Peak temperature of a thin silicon die heated over a small disc

THE MODEL

A silicon die of thickness t = 0.02 mm lies on an interface layer of thickness d = 0.05 mm. The underside of the layer is held at a fixed base temperature, and θ is the temperature rise of the die above it. Heat enters the top face with uniform flux q = 100 W/cm² over a disc of radius a = 0.1 mm. The rest of the top face is insulated.

Premises:
• The state is steady, and k and h are constant.
• θ is uniform through the die thickness, so it depends on the radius r alone.
• Heat crosses the layer vertically, with conductance per unit area h = k_layer/d.
• The die extends without limit sideways, and θ → 0 far from the disc.

The conductivity of silicon is k = 130 W/(m K) (compiled value, Ioffe Institute). The layer conductivity is assumed to be 0.2 W/(m K), which gives h = 4000 W/(m² K). The temperatures below are therefore results of this model.

Wanted: the rise θ(0) at the centre of the disc.

A WRONG ATTEMPT

This attempt contains an error and ends in a wrong answer.

W1. Each unit area of the disc receives the heat flux q.
W2. In the steady state, each unit area passes its own heat straight down through the layer, so hθ = q.
W3. Hence θ = q/h everywhere in the disc, and θ(0) = q/h = 250 K.

Pause and predict: if the disc really sat at q/h right up to its rim, what would the unheated silicon just outside do?

THE SYMPTOM

Take an unheated ring between r and r + dr. The heat flowing outward through the die at radius r is

J(r) = −2πr k t dθ/dr.

The ring loses 2πr h θ dr to the layer, so dJ/dr = −2πr h θ. Dividing by −2πr k t gives

(1/r) d/dr (r dθ/dr) = θ/L², with L = √(kt/h).

L is the spreading length. Here L = 0.806 mm and a/L = 0.124.

The solutions are the modified Bessel functions I₀(r/L) and K₀(r/L). I₀ grows without bound as r increases, so K₀ remains. Temperature is continuous at the rim, so the wrong answer would require

θ(r) = (q/h) K₀(r/L)/K₀(a/L) for r > a.

Since K₀′ = −K₁, the heat drawn outward through the rim would be

J(a) = 2πa k t (q/h) K₁(a/L) / [L K₀(a/L)].

Compare this with the power supplied, P = πa²q = 31.4 mW:

J(a)/P = 2(L/a) K₁(a/L)/K₀(a/L) = 57.5.

The outer silicon would draw 1810 mW from a disc that receives 31.4 mW. The disc cannot stay at q/h.

THE FAULTY LINE

Pause and predict: which of W1, W2 and W3 let this happen?

It is W2. The steady state requires the heat entering a patch to equal all the heat leaving it, including the heat that leaves sideways through the silicon. W2 counts the downward path and drops the sideways one. W1 is correct, and W3 follows from W2.

THE MENDED DERIVATION

Inside the disc, restore the lateral term and add the source:

k t (1/r) d/dr (r dθ/dr) − hθ + q = 0.

The constant q/h solves this equation. To it we may add any solution of the equation without q.

Pause and predict: which Bessel function may be added inside the disc?

K₀ diverges at r = 0, so it must be I₀. With constants A and B,

θ(r) = q/h − A I₀(r/L) for r < a,
θ(r) = B K₀(r/L) for r > a.

Write s = a/L. Two conditions hold at the rim.

Continuous temperature: q/h − A I₀(s) = B K₀(s).
Continuous lateral heat flow: A I₁(s) = B K₁(s).

The second condition uses I₀′ = I₁ and K₀′ = −K₁. It gives B = A I₁(s)/K₁(s). Put this into the first:

q/h = A [I₀(s)K₁(s) + I₁(s)K₀(s)] / K₁(s).

The bracket equals 1/s, by the Wronskian of the two Bessel functions. Therefore

A = (q/h) s K₁(s), B = (q/h) s I₁(s).

Since I₀(0) = 1, the centre rise is

θ(0) = (q/h) [1 − (a/L) K₁(a/L)].

This is the peak: the slope is −A I₁(r/L)/L inside and −B K₁(r/L)/L outside, and both are negative for r > 0.

A SECOND ROUTE

Pause and predict: can the same result be built from point sources?

A point source of power p gives θ = C K₀(r/L). Its outward flow 2πr k t C K₁(r/L)/L tends to 2πktC as r → 0, because xK₁(x) → 1. This limit must equal p, so C = p/(2πkt).

A heated ring of radius r supplies p = 2πr q dr, all of it at distance r from the centre. Summing over the rings, with u = r/L and L²/(kt) = 1/h,

θ(0) = (q/h) ∫₀ˢ u K₀(u) du = (q/h) [1 − s K₁(s)].

The last step uses d(uK₁)/du = −uK₀. The two routes agree.

THE SIZE OF THE ERROR

Pause and predict: with a/L = 0.124, is the true rise nearer to q/h or to zero?

Wrong answer: 250 K
Correct answer: 5.21 K
Excess: 245 K

The wrong answer is too large by a factor of 48.0.

The heat flow through the rim shows why. From the solution inside the disc,

J(a)/P = 2 I₁(s) K₁(s) = 98.1 percent.

This is the share of the power that W2 left out. The remaining 1.90 percent goes down through the layer directly beneath the disc.

THE TWO LIMITS

For a/L → ∞, the term (a/L)K₁(a/L) tends to zero and θ(0) → q/h. The wrong answer is thus the limit of a disc much wider than the spreading length.

The approach to q/h as a/L → ∞ is seen by plotting θ(0) from the full formula against the disc radius a, with q = 100 W/cm², h = 4000 W/(m² K), k = 130 W/(m K) and t = 0.02 mm held fixed. For a much smaller than L the rise lies far below q/h, and it levels off at q/h once a is several times L.

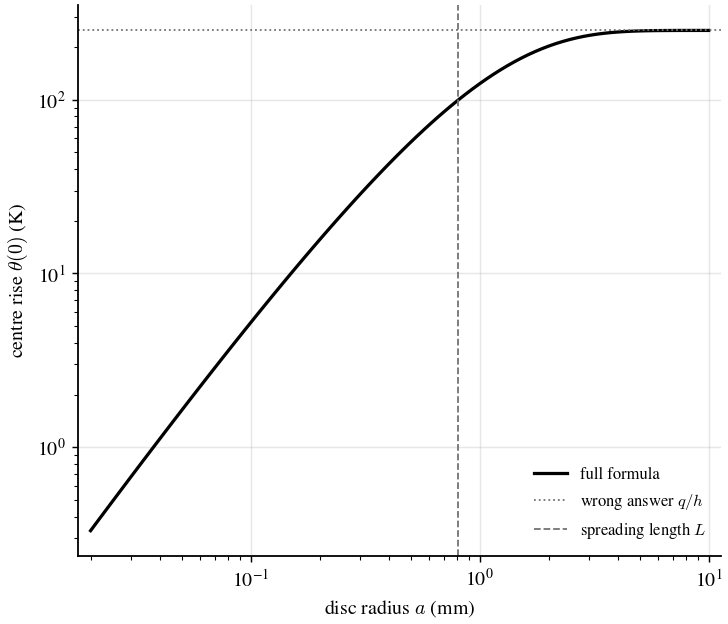

For a/L → 0, the expansion of K₁ for small argument gives the leading form

θ(0) ≈ [q a²/(2kt)] [ln(2L/a) + 1/2 − γ],

where γ is Euler's constant. In this form h enters through L, inside the logarithm. For the present die it gives 5.20 K, against 5.21 K from the full formula.

Dividing by P = πa²q gives the thermal resistance from the disc centre to the base:

θ(0)/P ≈ [ln(2L/a) + 1/2 − γ] / (2πkt).

A LAST PREDICTION

Double the disc radius and keep q, h, k and t fixed. What happens to the centre rise?

The wrong formula predicts no change. The correct one gives 15.6 K, which is 3.00 times the earlier rise. The power has grown by a factor of 4. The rise has grown by less, because the logarithm ln(2L/a) falls as a increases.